\section*{Yield stress and force offset from two bonded pads}

\subsection*{Problem}
Two hard Cu balls are bonded to Al pads of initial thickness 1 $\mu$m. Both contacts end with radius $a=20$ $\mu$m. The force gauge reads $R=F+f$, where $F$ is the true force and $f$ is an unknown constant offset. The data below are made up for this exercise and rounded.

\begin{center}
\begin{tabular}{lcc}
Bond & Reading $R$ (N) & Residual pad $h$ ($\mu$m)\\
1 & 0.48 & 0.800\\
2 & 1.09 & 0.300
\end{tabular}
\end{center}

The standard errors are $\sigma_R=0.005$ N, $\sigma_h=0.005$ $\mu$m and $\sigma_a=0.2$ $\mu$m. All errors are independent, and both bonds share the one measured radius. Find the pad's yield stress $Y$ and the offset $f$.

\subsection*{Model}
Treat ball and substrate as rigid and flat, and the pad as a rigid, perfectly plastic von Mises solid with the same $Y$ in both bonds. Inertia is ignored, and metal expelled beyond $r=a$ exerts no traction. Friction reaches the shear yield stress $Y/\sqrt3$ on both faces.

If the ball descends at speed $V$, assume radial flow that is uniform through the thickness. Volume conservation gives $v_r=Vr/(2h)$. The equivalent strain rate is $V/h$, so the bulk dissipates $\pi a^2YV$. Adding the power lost at the two faces,
\begin{equation}
FV=\pi a^2YV+2\int_0^a\frac{Y}{\sqrt3}\,\frac{Vr}{2h}\,2\pi r\,dr .
\end{equation}
Hence
\begin{equation}
F=\pi a^2Y\left(1+\frac{2a}{3\sqrt3\,h}\right).
\end{equation}
The force needed rises as the pad thins. Squeezing therefore stops at
\begin{equation}
h=\frac{2\pi a^3Y}{3\sqrt3\,(F-\pi a^2Y)},
\end{equation}
provided $F>\pi a^2Y$ and this $h$ is below the initial thickness.

\subsection*{Inversion}
Let $x_i=1/h_i$, $b=3\sqrt3/(2a)$, $\Delta x=x_2-x_1$ and $s=(R_2-R_1)/\Delta x$. The readings obey
\begin{equation}
R_i=f+\frac{2\pi a^3Y}{3\sqrt3}\,(b+x_i).
\end{equation}
Subtracting them removes $f$:
\begin{equation}
Y=\frac{3\sqrt3\,s}{2\pi a^3},\qquad f=R_1-s(b+x_1).
\end{equation}

\subsection*{Errors}
To first order, $\sigma_{x_i}=\sigma_h/h_i^2$. Differentiating $\ln Y$ and adding the independent contributions in quadrature gives
\begin{equation}
\left(\frac{\sigma_Y}{Y}\right)^2=\frac{2\sigma_R^2}{(R_2-R_1)^2}+\frac{\sigma_{x_1}^2+\sigma_{x_2}^2}{\Delta x^2}+\frac{9\sigma_a^2}{a^2}.
\end{equation}
For the offset, the derivatives are
\begin{equation}
\begin{aligned}
\frac{\partial f}{\partial R_1}&=\frac{b+x_2}{\Delta x}, &
\frac{\partial f}{\partial R_2}&=-\frac{b+x_1}{\Delta x},\\
\frac{\partial f}{\partial x_1}&=-s\,\frac{b+x_2}{\Delta x}, &
\frac{\partial f}{\partial x_2}&=s\,\frac{b+x_1}{\Delta x},
\end{aligned}
\end{equation}
and $\partial f/\partial a=sb/a$. Therefore
\begin{equation}
\begin{aligned}
\sigma_f^2={}&\frac{(b+x_2)^2(\sigma_R^2+s^2\sigma_{x_1}^2)}{\Delta x^2}\\
&+\frac{(b+x_1)^2(\sigma_R^2+s^2\sigma_{x_2}^2)}{\Delta x^2}
+\left(\frac{sb\,\sigma_a}{a}\right)^2 .
\end{aligned}
\end{equation}

\subsection*{Answer}
\begin{equation}
\begin{aligned}
Y&=(30.3\pm 1.3)\ \mathrm{MPa},\\
f&=(0.076\pm 0.015)\ \mathrm{N}.
\end{aligned}
\end{equation}
The offset exceeds three standard errors, so the gauge reads high. The radius makes the largest contribution to $\sigma_Y$, because $Y$ varies as $a^{-3}$. For $\sigma_f$ the largest contribution comes from the thickness of the thinner pad, because $\sigma_{x_i}$ grows as $1/h_i^2$. 

How do two readings separate the yield stress from the offset? The figure shows the reading $R$ and the true force $F$ against $b+1/h$, with $a=20$ $\mu$m and the values of $Y$ and $f$ found above held fixed. Both lines have the slope $s$, which gives $Y$, but the true force starts from zero while the line through the two readings meets the vertical axis at $f=0.076$ N.

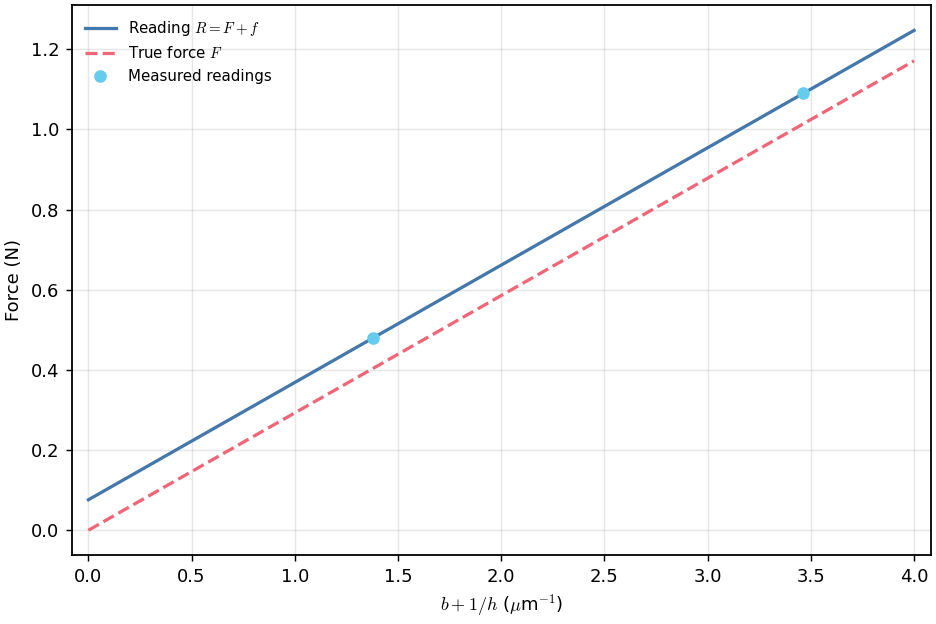

